# Soft, but strongly coupled

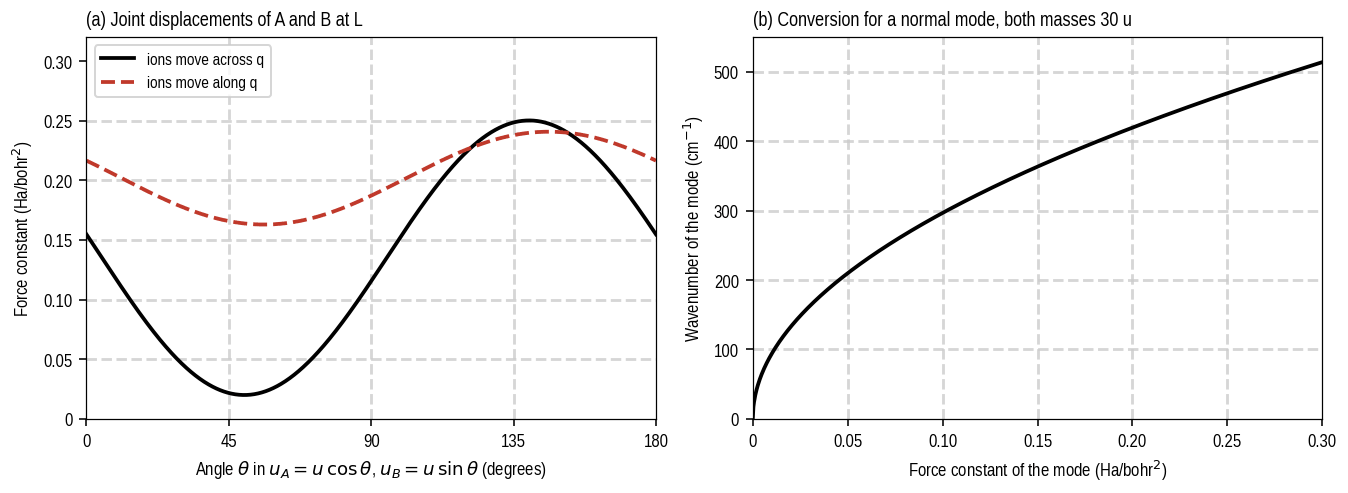

*Two students discuss a zincblende-type model crystal with ions A and B. The force constants come from a density-functional calculation with coarse settings, so the numbers belong to the model and not to a real material. The wave vector **q** is at the zone-boundary point L.*

## The disagreement

**Leila:** The black curve almost touches zero. For motion across **q**, A and B must hardly feel each other. The red curve stays high, so the coupling is stronger there.

**Mateo:** I say the black curve has the stronger coupling.

**Leila:** With such a soft mode?

**Mateo:** Look at the black curve at 0°, where only A moves, and at 90°, where only B moves. The curve is

$$k(\theta)=C_{AA}\cos^2\theta+C_{BB}\sin^2\theta+2C_{AB}\sin\theta\cos\theta .$$

Without the A–B constant $C_{AB}$, every value would lie between those two.

**Leila:** But the valley lies far below both. So the coupling makes it: when B moves, it pulls A along, and moving together becomes cheap. I take back my claim.

## Getting the number

**Mateo:** Can you find $C_{AB}$ itself? It isn't drawn.

**Leila:** At 45° and 135° the squares are all ½, so the curve gives the mean of $C_{AA}$ and $C_{BB}$, plus $C_{AB}$ at 45° and minus $C_{AB}$ at 135°. Half the difference is what I need. For black:

$$C_{AB}\approx\frac{0.02-0.25}{2}\approx-0.115\ \text{Ha/bohr}^2 .$$

**Mateo:** Now the red curve, at the same two angles.

**Leila:** Also negative, but only about a third as large.

**Mateo:** And what does the coupling do to the lowest frequency across **q**? Both masses are equal, so the extrema of the curve are the normal modes, and panel (b) converts them.

**Leila:** With $C_{AB}=0$, the lower mode would be B moving alone. I take the black value at 90° to panel (b) and get a little over 300 cm⁻¹. Then I take the bottom of the valley across, and less than half of that is left.